\section*{The transmission bound when the asymptotes are unequal}

\textbf{Problem.} A particle of mass $m$ and energy $E>0$ obeys $-\hbar^2\psi''/(2m)+V\psi=E\psi$ on a line, with
\begin{equation}
V(x)=\begin{cases}0, & x<0,\\ U(x), & 0\le x\le L,\\ \Delta, & x>L.\end{cases}
\end{equation}
Here $U$ is real, bounded and piecewise continuous, of any shape, and $\Delta<E$. Define
\begin{equation}
k=\frac{\sqrt{2mE}}{\hbar},\qquad \varepsilon=\frac{\Delta}{E},\qquad q=k\sqrt{1-\varepsilon},\qquad \Theta=\frac{m}{\hbar^2k}\int_0^L|U|\,dx .
\end{equation}
Let $T$ and $R$ be the transmitted and reflected fractions of the incident current. For equal asymptotes, $\Delta=0$,
\begin{equation}\label{eq:old}
T\ge\operatorname{sech}^2\Theta,\qquad R\le\tanh^2\Theta .
\end{equation}
Derive this result and locate the assumption $\Delta=0$. Find the first correction when it is dropped, show that the corrected bound can be reached, and evaluate the correction for $^{87}$Rb atoms crossing a speckle potential in a waveguide.

\subsection*{(a) Evolution of the Bogoliubov coefficients}

Define the coefficients $a(x)$ and $b(x)$ by
\begin{equation}\label{eq:def}
\psi=\frac{u+v}{\sqrt{k}},\qquad \psi'=i\sqrt{k}\,(u-v),\qquad u=ae^{ikx},\qquad v=be^{-ikx}.
\end{equation}
The first two relations are consistent if $a'e^{ikx}+b'e^{-ikx}=0$. With $w=mV/(\hbar^2k)$ the Schr\"odinger equation reads $\psi''=(2kw-k^2)\psi$. Solving these two conditions for the derivatives gives
\begin{equation}\label{eq:evol}
a'=-iw\left(a+be^{-2ikx}\right),\qquad b'=iw\left(ae^{2ikx}+b\right).
\end{equation}

Choose the solution with $a=1$, $b=0$ for $x<0$. Since $V$ is real, the current $(\hbar/m)(|a|^2-|b|^2)$ is constant, and we may write
\begin{equation}
|a|=\cosh\rho,\qquad |b|=\sinh\rho,\qquad \varphi=\arg(u^*v),
\end{equation}
with $\rho\ge0$. Equation~\eqref{eq:evol} gives $(|a|^2)'=2w\operatorname{Im}(u^*v)=w\sinh2\rho\,\sin\varphi$. Wherever $\rho>0$, therefore, $\rho'=w\sin\varphi\le|w|$. Integrating from the last zero of $\rho$ in $[0,L]$, and marking values at $x=L$ by a subscript, we obtain
\begin{equation}\label{eq:rho}
\rho_L\le\int_0^L|w|\,dx=\Theta .
\end{equation}
Neither $\rho_L$ nor $\varphi_L$ depends on $\Delta$, because the evolution up to $x=L$ does not involve it.

\subsection*{(b) Where the assumption enters}

For $x>L$ the same solution has the form
\begin{equation}
\psi=\frac{Ae^{iq(x-L)}+Be^{-iq(x-L)}}{\sqrt{q}},\qquad |A|^2-|B|^2=1,
\end{equation}
where the second relation expresses current conservation. The conjugate $\psi^*$ is also a solution. The combination $A^*\psi-B\psi^*$ equals $(A^*e^{ikx}-Be^{-ikx})/\sqrt{k}$ on the left and $e^{iq(x-L)}/\sqrt{q}$ on the right. It describes incidence from the left, so
\begin{equation}\label{eq:T}
T=\frac{1}{|A|^2},\qquad R=\frac{|B|^2}{|A|^2}=1-T .
\end{equation}

The assumption enters in the next step. If $\Delta=0$, then $q=k$, and the waves of Eq.~\eqref{eq:def} are the free waves on both sides. Hence $A=u_L$ and $B=v_L$, and the probabilities are
\begin{equation}
T_0=\operatorname{sech}^2\rho_L,\qquad R_0=\tanh^2\rho_L .
\end{equation}
Together with Eq.~\eqref{eq:rho}, this proves Eq.~\eqref{eq:old}.

If $\Delta\ne0$, then $w$ is a nonzero constant beyond $L$, and $a$ and $b$ keep evolving there. The integral of $|V|$ over the whole line diverges, so inserting it in Eq.~\eqref{eq:old} leaves the empty statement $T\ge0$.

\subsection*{(c) The bound without the assumption}

Introduce the step parameter
\begin{equation}\label{eq:s}
s=\frac12\ln\frac{k}{q}=-\frac14\ln(1-\varepsilon).
\end{equation}
Continuity of $\psi$ and $\psi'$ at $x=L$ requires $A+B=e^{-s}(u_L+v_L)$ and $A-B=e^{s}(u_L-v_L)$. Thus
\begin{equation}
A=u_L\cosh s-v_L\sinh s,\qquad B=v_L\cosh s-u_L\sinh s .
\end{equation}
Taking the squared modulus of $A$ and using Eq.~\eqref{eq:T} gives
\begin{equation}\label{eq:full}
\frac1T=\frac12\left[1+\cosh2\rho_L\cosh2s-\sinh2\rho_L\sinh2s\,\cos\varphi_L\right].
\end{equation}
If $\rho_L=0$, the undefined phase drops out. The right side is largest for $\cos\varphi_L=-\operatorname{sgn}s$, where it equals $\cosh^2(\rho_L+|s|)$. Equation~\eqref{eq:rho} then yields
\begin{equation}\label{eq:new}
T\ge T_{\min}=\operatorname{sech}^2(\Theta+|s|),\qquad R\le\tanh^2(\Theta+|s|).
\end{equation}
This holds for every admitted $U$ and every $\Delta<E$, and it reduces to Eq.~\eqref{eq:old} at $\Delta=0$.

\subsection*{(d) The first correction}

For $|\varepsilon|<1$, Eq.~\eqref{eq:s} expands as $|s|=|\varepsilon|/4+\varepsilon|\varepsilon|/8+O(|\varepsilon|^3)$. The leading addition to $\Theta$ is
\begin{equation}\label{eq:length}
\frac{|\Delta|}{4E}=\frac{m}{\hbar^2k}\,|\Delta|\,\frac{1}{2k}.
\end{equation}
To first order, the infinite plateau therefore counts as much as a stretch of potential of the same height and of length $1/(2k)$.

Put $t=\tanh\Theta$. The first and second derivatives of $\operatorname{sech}^2\Theta$ are $-2t\operatorname{sech}^2\Theta$ and $2(3t^2-1)\operatorname{sech}^2\Theta$. Taylor expansion gives $T_{\min}=\operatorname{sech}^2\Theta+\delta_1+\delta_2+O(|\varepsilon|^3)$, with
\begin{equation}\label{eq:first}
\boxed{\;\delta_1=-\frac{|\Delta|}{2E}\,\tanh\Theta\,\operatorname{sech}^2\Theta\;}
\end{equation}
and
\begin{equation}\label{eq:second}
\delta_2=\left[-\frac{t}{4}\,\varepsilon|\varepsilon|+\frac{3t^2-1}{16}\,\varepsilon^2\right]\operatorname{sech}^2\Theta .
\end{equation}
For $\Theta>0$ the first correction lowers the bound by the same amount for an upward and a downward step. The two directions differ at second order.

The transmission of one particular profile follows from expanding Eq.~\eqref{eq:full} instead:
\begin{equation}\label{eq:actual}
T=T_0+\frac{\varepsilon}{2}\,T_0\sqrt{R_0}\,\cos\varphi_L+O(\varepsilon^2).
\end{equation}
This first-order change is odd in $\Delta$. The modulus in Eq.~\eqref{eq:first} arises because the bound takes the least favourable phase for each sign of $\Delta$.

\subsection*{(e) The corrected bound is reached}

Let $U=2E$ on an interval of length $\Theta/k$ starting at $x_0$, and let $U=0$ elsewhere in $[0,L]$. Inside this barrier $w=k$, so the integral of $|w|$ is $\Theta$, as required. Equation~\eqref{eq:evol} becomes $u'=-ikv$, $v'=iku$, with the solution
\begin{equation}
u=e^{ikx_0}\cosh k(x-x_0),\qquad v=ie^{ikx_0}\sinh k(x-x_0).
\end{equation}
At the end of the barrier $\rho=\Theta$ and $\varphi=\pi/2$. Across a free gap of length $\ell$ between the barrier and the step, $\rho$ stays constant and the phase becomes $\varphi_L=\pi/2-2k\ell$.

Choose $\ell=3\pi/(4k)$ for $\Delta>0$ and $\ell=\pi/(4k)$ for $\Delta<0$. Then $\cos\varphi_L=-\operatorname{sgn}s$, and $T=T_{\min}$. Both arrangements fit into $[0,L]$ if $kL\ge\Theta+3\pi/4$. Under this condition no larger function of $\Theta$ and $\varepsilon$ is a lower bound for all shapes, and these profiles violate Eq.~\eqref{eq:old} whenever $\Delta\ne0$.

\subsection*{(f) Size for a speckle potential}

The model consists of noninteracting atoms of mass 86.909 amu confined to a single transverse mode of the waveguide. The potential $U$ is proportional to the speckle intensity and is taken to be repulsive, $U\ge0$. If $\bar U$ is its spatial mean over $[0,L]$ in a given realisation, then
\begin{equation}
\Theta=\frac{m\bar UL}{\hbar^2k}=\frac{kL\,\bar U}{2E}.
\end{equation}
At fixed $\bar U$ and $L$, the bound is thus independent of the size and positions of the speckle grains.

The assumed parameters are an incident speed $\hbar k/m$ of 2 mm/s, a length $L$ of 10 $\mu$m, a mean height $\bar U/h$ of 20 Hz and an offset $\Delta/h$ of 40 Hz, where $h=2\pi\hbar$. All numbers below belong to this model. The wave number is 2.74 $\mu$m$^{-1}$, and $E/h$ is 436 Hz. Hence
\begin{equation}
kL=27.4,\qquad \Theta=0.628,\qquad \varepsilon=0.0918,\qquad \operatorname{sech}^2\Theta=0.6899.
\end{equation}

The equivalent length $1/(2k)$ of Eq.~\eqref{eq:length} is 0.183 $\mu$m. Although the offset exceeds the mean speckle height, its first-order addition to $\Theta$ is therefore the fraction $|\Delta|/(2kL\bar U)$, or 3.65\%. Equation~\eqref{eq:first} gives
\begin{equation}
\delta_1=-0.0176,
\end{equation}
which lowers the bound by 2.56\% of its value. The term $\delta_2$ of Eq.~\eqref{eq:second} is 4.7\% of $\delta_1$. The unexpanded shift from Eq.~\eqref{eq:new} is $-0.0185$.

The table adds the reversed offset and a larger assumed one.
\begin{center}
\begin{tabular}{ccccc}
\hline
$\Delta/h$ (Hz) & $\varepsilon$ & $|s|$ & $\operatorname{sech}^2\Theta+\delta_1$ & $T_{\min}$\\
\hline
$-40$ & $-0.0918$ & $0.0220$ & $0.6722$ & $0.6730$\\
$40$ & $0.0918$ & $0.0241$ & $0.6722$ & $0.6713$\\
$200$ & $0.459$ & $0.154$ & $0.6017$ & $0.5725$\\
\hline
\end{tabular}
\end{center}
For both upward steps the first-order value lies above $T_{\min}$. Since $kL>\Theta+3\pi/4$ here, the profile of part (e) violates the truncated expression, and a guarantee for all shapes requires Eq.~\eqref{eq:new}.

The lower bound $T_{\min}$ is plotted against $\varepsilon$ at fixed $\Theta=0.628$, together with its first- and second-order expansions; the vertical line marks the offset of 40 Hz. The bound has a cusp at $\varepsilon=0$, where it equals $\operatorname{sech}^2\Theta$, and falls for either sign of the step. The first-order expression is symmetric in $\varepsilon$ and lies below $T_{\min}$ for downward steps but above it for upward ones, where the full bound drops steeply as $\Delta$ approaches $E$.

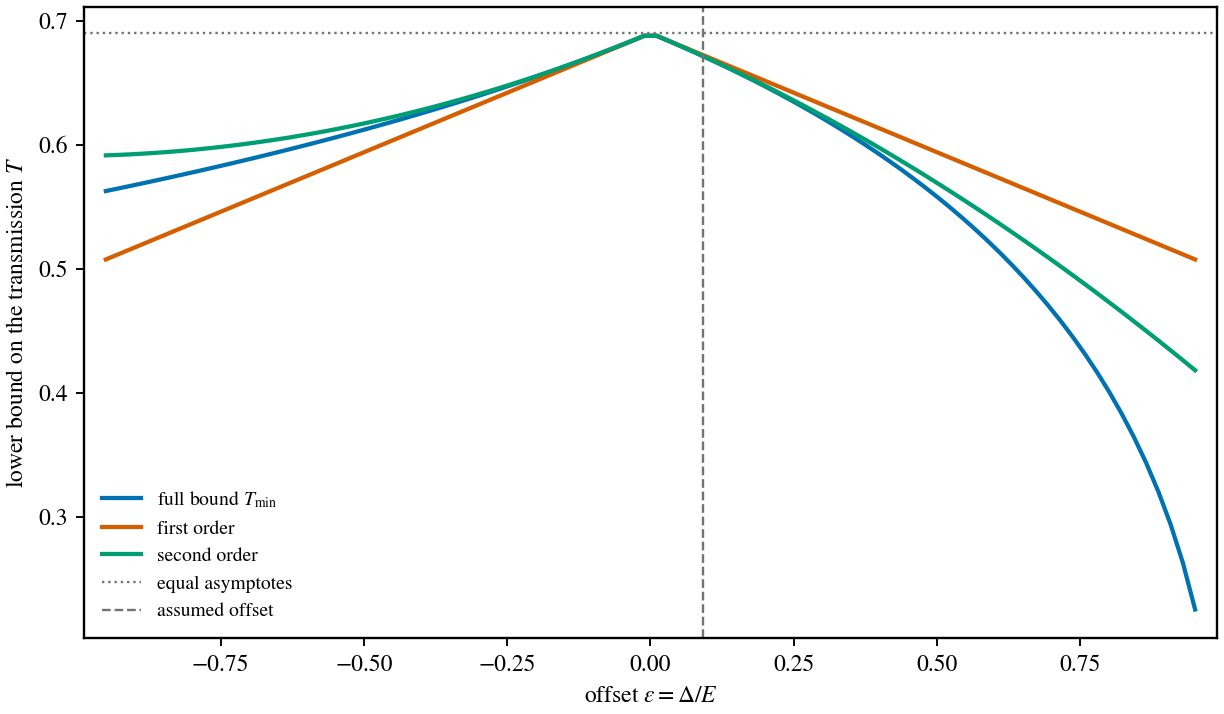

Finally, consider the change of $T$ itself in Eq.~\eqref{eq:actual}. The function $\operatorname{sech}^2\rho\,\tanh\rho$ has the derivative $(1-3\tanh^2\rho)\operatorname{sech}^2\rho$, so it increases while $\tanh^2\rho<1/3$. Here $\tanh^2\Theta=0.310$ lies below $1/3$, and $\rho_L\le\Theta$, so $T_0\sqrt{R_0}\le\operatorname{sech}^2\Theta\,\tanh\Theta$. For every speckle realisation with the assumed mean height, the offset of 40 Hz therefore changes $T$ at first order by at most $|\delta_1|=0.0176$ in magnitude.